\section*{Darken interdiffusivity of a regular silicon-germanium solution}

\subsection*{Conventions and premises}

Composition varies along one axis $z$. The atomic fraction of Ge is $x$, that of Si is $1-x$, with $0<x<1$. Energies and chemical potentials are per atom, $k$ is the Boltzmann constant, and fluxes count atoms per area and time, positive towards $+z$. A prime on $g$ means $d/dx$.

The premises are:
\begin{itemize}
\item Temperature and pressure are uniform. The layer is relaxed and stays so, hence no strain energy enters.
\item The number $c$ of atoms per volume is the same at all compositions. Vacancies are left out of the atom count.
\item Si and Ge occupy the sites of one diamond lattice at random. The free energy depends on the local composition, not on its gradient.
\item Vacancy sources and sinks hold the vacancies at local equilibrium, so the vacancy chemical potential is zero everywhere.
\item Relative to the lattice, each species is driven by the gradient of its own chemical potential. Cross-coefficients between species are set to zero.
\end{itemize}

The tracer diffusivities $D^*_{\mathrm{Ge}}$ and $D^*_{\mathrm{Si}}$ are those in a uniform alloy of the local composition $x$. The interdiffusivity $D$ is defined in the laboratory frame by
\begin{equation}
J_{\mathrm{Ge}}=-c\,D\,\frac{\partial x}{\partial z}.
\label{eq:fick}
\end{equation}

\subsection*{Problem 1: mixing energy from bonds}

Nearest-neighbour bonds have energies $\varepsilon_{\mathrm{GG}}$, $\varepsilon_{\mathrm{SS}}$ and $\varepsilon_{\mathrm{GS}}$, independent of composition. Find the mixing energy per atom, and then the free energy of mixing.

\textbf{Solution.} Each atom has four bonds and each bond is shared by two atoms, which makes two bonds per atom. At random occupation a bond is Ge--Ge with probability $x^2$, Si--Si with probability $(1-x)^2$, and mixed with probability $2x(1-x)$. The bond energy per atom is
\begin{equation}
u=2\left[x^2\varepsilon_{\mathrm{GG}}+(1-x)^2\varepsilon_{\mathrm{SS}}+2x(1-x)\varepsilon_{\mathrm{GS}}\right].
\end{equation}
The same atoms in separate pure crystals have the energy $2x\varepsilon_{\mathrm{GG}}+2(1-x)\varepsilon_{\mathrm{SS}}$. With $x^2-x=-x(1-x)$ and $(1-x)^2-(1-x)=-x(1-x)$ the difference is
\begin{equation}
\Delta u=W\,x(1-x),\qquad
W=4\varepsilon_{\mathrm{GS}}-2\varepsilon_{\mathrm{GG}}-2\varepsilon_{\mathrm{SS}} .
\end{equation}
Positive $W$ means that mixed bonds cost energy compared with the mean of the like bonds.

For $N$ atoms the number of arrangements is $N!/[(xN)!\,((1-x)N)!]$. Stirling's formula, $\ln n!\simeq n\ln n-n$ for large $n$, gives the entropy per atom $-k[x\ln x+(1-x)\ln(1-x)]$. Since $c$ is independent of composition, mixing changes no volume and adds no pressure term. With no further contribution to the mixing entropy,
\begin{equation}
g(x)=W\,x(1-x)+kT\left[x\ln x+(1-x)\ln(1-x)\right].
\label{eq:g}
\end{equation}

\subsection*{Problem 2: chemical potentials}

Derive $\mu_{\mathrm{Ge}}$ and $\mu_{\mathrm{Si}}$ from $g$, and relate their slopes to $g''$.

\textbf{Solution.} Let $N_{\mathrm{Ge}}$ and $N_{\mathrm{Si}}$ be the atom numbers, $N$ their sum, and $\mu^0_i$ the chemical potentials of the pure crystals. The Gibbs energy is
\begin{equation}
G=N_{\mathrm{Ge}}\mu^0_{\mathrm{Ge}}+N_{\mathrm{Si}}\mu^0_{\mathrm{Si}}+N\,g(N_{\mathrm{Ge}}/N).
\end{equation}
Use $\partial x/\partial N_{\mathrm{Ge}}=(1-x)/N$ and $\partial x/\partial N_{\mathrm{Si}}=-x/N$. Then
\begin{equation}
\mu_{\mathrm{Ge}}=\mu^0_{\mathrm{Ge}}+g+(1-x)g',\qquad
\mu_{\mathrm{Si}}=\mu^0_{\mathrm{Si}}+g-x\,g' .
\end{equation}
Inserting Eq.~\eqref{eq:g} gives
\begin{align}
\mu_{\mathrm{Ge}}&=\mu^0_{\mathrm{Ge}}+kT\ln x+W(1-x)^2,\\
\mu_{\mathrm{Si}}&=\mu^0_{\mathrm{Si}}+kT\ln(1-x)+Wx^2 .
\end{align}
In the slopes the terms with $g'$ cancel:
\begin{equation}
\frac{d\mu_{\mathrm{Ge}}}{dx}=(1-x)\,g'',\qquad
\frac{d\mu_{\mathrm{Si}}}{dx}=-x\,g'' .
\label{eq:slopes}
\end{equation}
Weighting the first by $x$ and the second by $1-x$ gives a zero sum. This is the Gibbs--Duhem relation at fixed temperature and pressure.

\subsection*{Problem 3: thermodynamic factor}

Define $\Phi=x(1-x)g''/kT$. Evaluate it for the regular solution, and express both slopes through it.

\textbf{Solution.} Two derivatives of Eq.~\eqref{eq:g} give
\begin{equation}
g''=-2W+kT\left(\frac1x+\frac1{1-x}\right)=-2W+\frac{kT}{x(1-x)} .
\end{equation}
Hence
\begin{equation}
\Phi=1-\frac{2W\,x(1-x)}{kT}.
\label{eq:phi}
\end{equation}
Equation~\eqref{eq:slopes} becomes
\begin{equation}
x\,\frac{d\mu_{\mathrm{Ge}}}{dx}=kT\,\Phi,\qquad
(1-x)\,\frac{d\mu_{\mathrm{Si}}}{dx}=-kT\,\Phi .
\label{eq:forces}
\end{equation}
One factor $\Phi$ therefore serves both species. For $W=0$ it equals 1. For $W>0$ it lies below 1, because part of the entropic drive towards mixing is cancelled by the energy of the mixed bonds.

\subsection*{Problem 4: mobility from a tracer}

An atom of species $i$ drifts relative to the lattice with mean velocity $-B_i\,\partial\mu_i/\partial z$, which defines its mobility $B_i$. In an alloy of uniform $x$, a fraction $y(z)$ of the Ge atoms is tagged. Tagged and untagged atoms have the same bonds and the same mobility. Find $D^*_{\mathrm{Ge}}$.

\textbf{Solution.} Tagging adds the entropy of mixing two kinds of Ge atom and no energy. The chemical potential of the tagged atoms is
\begin{equation}
\mu_{\mathrm{tag}}=\mu_{\mathrm{Ge}}(x)+kT\ln y .
\end{equation}
Since $x$ is uniform, the gradient comes from $y$. The concentration of tagged atoms is $cxy$, and their flux is
\begin{equation}
J_{\mathrm{tag}}=-cxy\,B_{\mathrm{Ge}}\,\frac{kT}{y}\frac{\partial y}{\partial z}
=-B_{\mathrm{Ge}}kT\,\frac{\partial(cxy)}{\partial z}.
\end{equation}
Fick's law for the tagged atoms identifies the coefficient. The same argument holds for Si:
\begin{equation}
D^*_i=kT\,B_i .
\label{eq:einstein}
\end{equation}
The untagged Ge atoms carry the opposite flux, so the lattice stays at rest in this tracer problem. No factor $\Phi$ appears, since the Si--Ge composition has no gradient.

\subsection*{Problem 5: intrinsic fluxes}

Now let $x$ vary along $z$. Find the fluxes $J^{\mathrm L}_{\mathrm{Ge}}$ and $J^{\mathrm L}_{\mathrm{Si}}$ relative to the local lattice.

\textbf{Solution.} Flux is concentration times drift velocity. For Ge, Eqs.~\eqref{eq:forces} and \eqref{eq:einstein} give
\begin{equation}
J^{\mathrm L}_{\mathrm{Ge}}=-cx\,B_{\mathrm{Ge}}\frac{d\mu_{\mathrm{Ge}}}{dx}\frac{\partial x}{\partial z}
=-c\,D^*_{\mathrm{Ge}}\Phi\,\frac{\partial x}{\partial z}.
\end{equation}
For Si the slope of the chemical potential has the opposite sign:
\begin{equation}
J^{\mathrm L}_{\mathrm{Si}}=-c(1-x)B_{\mathrm{Si}}\frac{d\mu_{\mathrm{Si}}}{dx}\frac{\partial x}{\partial z}
=+c\,D^*_{\mathrm{Si}}\Phi\,\frac{\partial x}{\partial z}.
\end{equation}
The Si concentration is $c(1-x)$, with gradient $-c\,\partial x/\partial z$. Each species thus obeys Fick's law in the lattice frame with the intrinsic diffusivity $D^*_i\Phi$. For unequal tracer diffusivities and nonzero $\Phi\,\partial x/\partial z$ the two fluxes do not cancel, and a net vacancy flux balances them.

\subsection*{Problem 6: motion of the lattice}

Far down in the substrate the composition is uniform and the lattice is at rest. Find the lattice velocity $v$ elsewhere, and from it the Ge flux in the laboratory frame.

\textbf{Solution.} In the laboratory frame the moving lattice carries its atoms along:
\begin{equation}
J_{\mathrm{Ge}}=J^{\mathrm L}_{\mathrm{Ge}}+cx\,v,\qquad
J_{\mathrm{Si}}=J^{\mathrm L}_{\mathrm{Si}}+c(1-x)\,v .
\end{equation}
Conservation of all atoms reads $\partial(J_{\mathrm{Ge}}+J_{\mathrm{Si}})/\partial z=-\partial c/\partial t=0$. The total flux is the same at every $z$, and it vanishes deep in the substrate. It is therefore zero throughout, which fixes
\begin{equation}
v=-\frac{J^{\mathrm L}_{\mathrm{Ge}}+J^{\mathrm L}_{\mathrm{Si}}}{c}
=\left(D^*_{\mathrm{Ge}}-D^*_{\mathrm{Si}}\right)\Phi\,\frac{\partial x}{\partial z}.
\label{eq:v}
\end{equation}
If Ge is the faster species and $\Phi>0$, lattice planes move towards the Ge-rich side, which loses more atoms than it receives. Inserting $v$ into the Ge flux,
\begin{equation}
J_{\mathrm{Ge}}=-c\left[D^*_{\mathrm{Ge}}-x\left(D^*_{\mathrm{Ge}}-D^*_{\mathrm{Si}}\right)\right]\Phi\,\frac{\partial x}{\partial z}.
\label{eq:lab}
\end{equation}

\subsection*{Problem 7: the interdiffusivity}

Read off $D$. Check its symmetry, its dilute limits and its sign.

\textbf{Solution.} Comparing Eq.~\eqref{eq:lab} with Eq.~\eqref{eq:fick}, and using Eq.~\eqref{eq:phi},
\begin{equation}
\boxed{D=\left[(1-x)D^*_{\mathrm{Ge}}+x\,D^*_{\mathrm{Si}}\right]\left[1-\frac{2W\,x(1-x)}{kT}\right]}
\label{eq:darken}
\end{equation}

\emph{Symmetry.} Exchanging the names Ge and Si together with $x$ and $1-x$ leaves $D$ unchanged. This is required, because $J_{\mathrm{Si}}=-J_{\mathrm{Ge}}$ and the two gradients are opposite.

\emph{Dilute limits.} With finite tracer diffusivities, $D\to D^*_{\mathrm{Ge}}$ for $x\to0$ and $D\to D^*_{\mathrm{Si}}$ for $x\to1$. Each tracer diffusivity carries the fraction of the \emph{other} species as its weight, so the dilute species sets the rate.

\emph{Sign.} For positive tracer diffusivities $D$ has the sign of $\Phi$, hence of $g''$. With $W>0$ it is positive above the spinodal temperature
\begin{equation}
T_{\mathrm s}(x)=\frac{2W\,x(1-x)}{k}.
\label{eq:spin}
\end{equation}
The product $x(1-x)$ has its maximum $1/4$ at $x=1/2$, so $T>W/2k$ makes $D$ positive at every composition.

The plot below shows $\Phi$ against $x$ at fixed $W/kT$ of 1, 2 and 3, with the level for $W=0$. At $W/kT=2$ the curve just touches zero at $x=1/2$. At $W/kT=3$ it is negative over a middle range of compositions, and there $D$ is negative for positive tracer diffusivities.

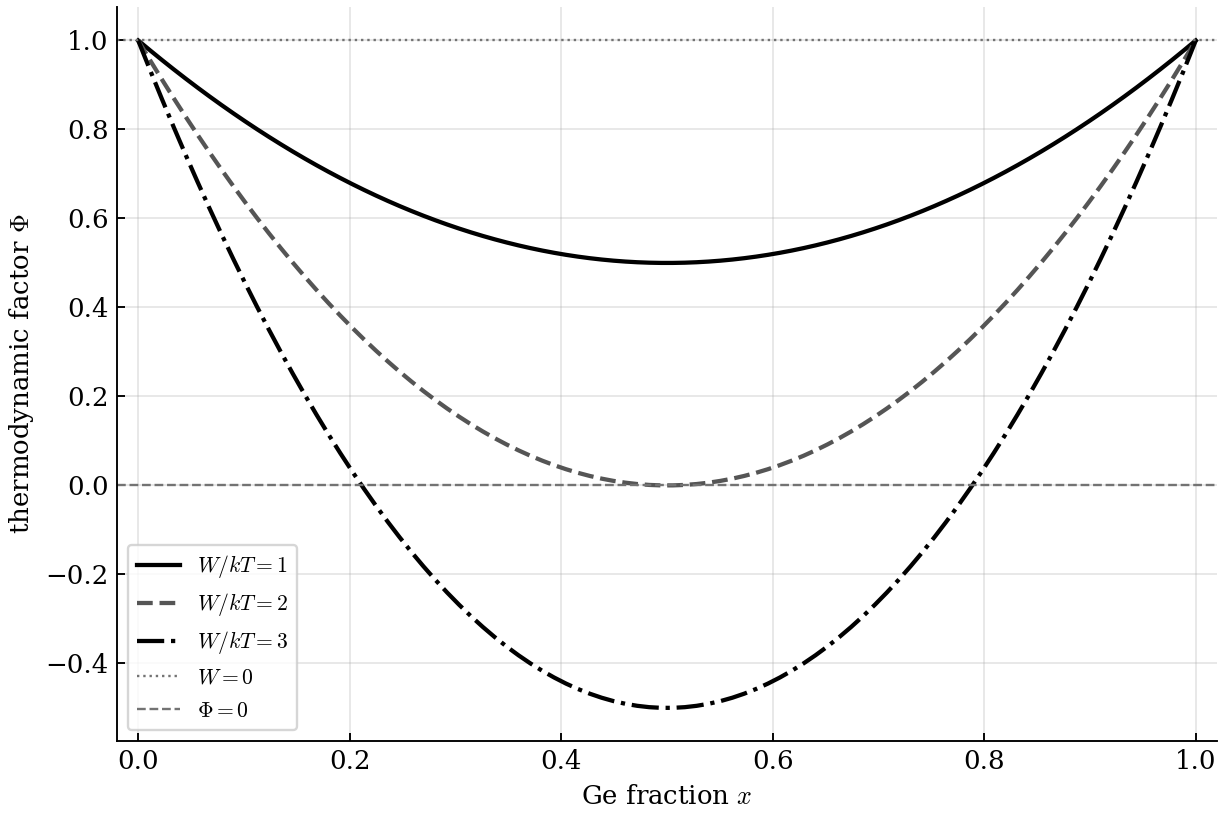

\subsection*{Problem 8: decay of a composition wave}

A superlattice has the profile $x=\bar x+a\cos(2\pi z/\Lambda)$ with small amplitude $a$ and period $\Lambda$. Find the time in which $a$ halves, for $D(\bar x)>0$.

\textbf{Solution.} Conservation of Ge, $c\,\partial x/\partial t=-\partial J_{\mathrm{Ge}}/\partial z$, gives
\begin{equation}
\frac{\partial x}{\partial t}=\frac{\partial}{\partial z}\left[D(x)\frac{\partial x}{\partial z}\right].
\end{equation}
The gradient is of first order in $a$. To that order $D(x)$ may be replaced by $D(\bar x)$ for smooth $D$. Two derivatives of the cosine bring down $-(2\pi/\Lambda)^2$, so
\begin{equation}
\frac{da}{dt}=-\frac{4\pi^2D(\bar x)}{\Lambda^2}\,a,\qquad
t_{1/2}=\frac{\Lambda^2\ln2}{4\pi^2D(\bar x)} .
\label{eq:half}
\end{equation}
At fixed tracer diffusivities $t_{1/2}$ is proportional to $1/\Phi$. A positive $W$ prolongs the life of the superlattice.

\subsection*{Problem 9: apparent activation energy}

Let $D^*_i=P_i\exp(-E_i/kT)$ with constant $P_i$, $E_i$ and $W$. Find the apparent activation energy $E_{\mathrm{app}}=-d\ln D/d(1/kT)$ at fixed $x$ and $\Phi>0$.

\textbf{Solution.} The logarithm of Eq.~\eqref{eq:darken} is a sum of two terms. The first bracket contributes the flux-weighted mean
\begin{equation}
\bar E=\frac{(1-x)D^*_{\mathrm{Ge}}E_{\mathrm{Ge}}+xD^*_{\mathrm{Si}}E_{\mathrm{Si}}}{(1-x)D^*_{\mathrm{Ge}}+xD^*_{\mathrm{Si}}} .
\end{equation}
The second is linear in $1/kT$ with slope $-2Wx(1-x)$. Together,
\begin{equation}
E_{\mathrm{app}}=\bar E+\frac{2W\,x(1-x)}{\Phi}.
\label{eq:eapp}
\end{equation}
For $W>0$ interdiffusion thus has a higher apparent activation energy than the weighted tracer motion, since $\Phi$ rises with temperature.

\subsection*{Problem 10: relaxed $\mathrm{Si}_{0.5}\mathrm{Ge}_{0.5}$ at 850 $^\circ$C}

Treat the layer as a model regular solution with the assumed parameters $W=30$ meV, $D^*_{\mathrm{Ge}}=0.04$ nm$^2$/s and $D^*_{\mathrm{Si}}=0.02$ nm$^2$/s, the latter two at the stated composition and temperature.
\begin{enumerate}
\item[(a)] Find $\Phi$ and $D$.
\item[(b)] Find the halving time of a weak composition wave with a period of 20 nm, and compare it with the case $W=0$.
\item[(c)] Find the spinodal temperature and the thermodynamic part of the apparent activation energy.
\item[(d)] Find the relative change of $D$ if $W$ is raised by an assumed 10 meV.
\end{enumerate}

\textbf{Solution.} (a) The temperature is 1123.15 K and $kT$ is 96.8 meV. At $x=1/2$ the product $x(1-x)$ is $1/4$, and Eq.~\eqref{eq:phi} reduces to
\begin{equation}
\Phi=1-\frac{W}{2kT}=0.845.
\end{equation}
Both tracer weights are $1/2$. The first bracket of Eq.~\eqref{eq:darken} is the plain mean, 0.0300 nm$^2$/s. The interdiffusivity is
\begin{equation}
D=\frac{D^*_{\mathrm{Ge}}+D^*_{\mathrm{Si}}}{2}\left(1-\frac{W}{2kT}\right)=0.0254\ \mathrm{nm^2/s}.
\end{equation}
The interaction lowers $D$ by 15.5 percent from its value at $W=0$.

(b) Equation~\eqref{eq:half} gives $t_{1/2}=277$ s. With $W=0$ and the same tracer diffusivities it would be 234 s. The ratio of the two times is $1/\Phi=1.18$.

(c) Equation~\eqref{eq:spin} gives $T_{\mathrm s}=174$ K. This lies below the anneal temperature, so $D$ is positive and the wave decays. The second term of Eq.~\eqref{eq:eapp} is 17.8 meV.

(d) $D$ is linear in $W$. A change $\delta W$ at fixed tracer diffusivities gives
\begin{equation}
\frac{\delta D}{D}=-\frac{2x(1-x)\,\delta W}{kT\,\Phi},
\end{equation}
which is a decrease of 6.11 percent here.

These numbers belong to the model with its assumed $W$, $D^*_{\mathrm{Ge}}$ and $D^*_{\mathrm{Si}}$.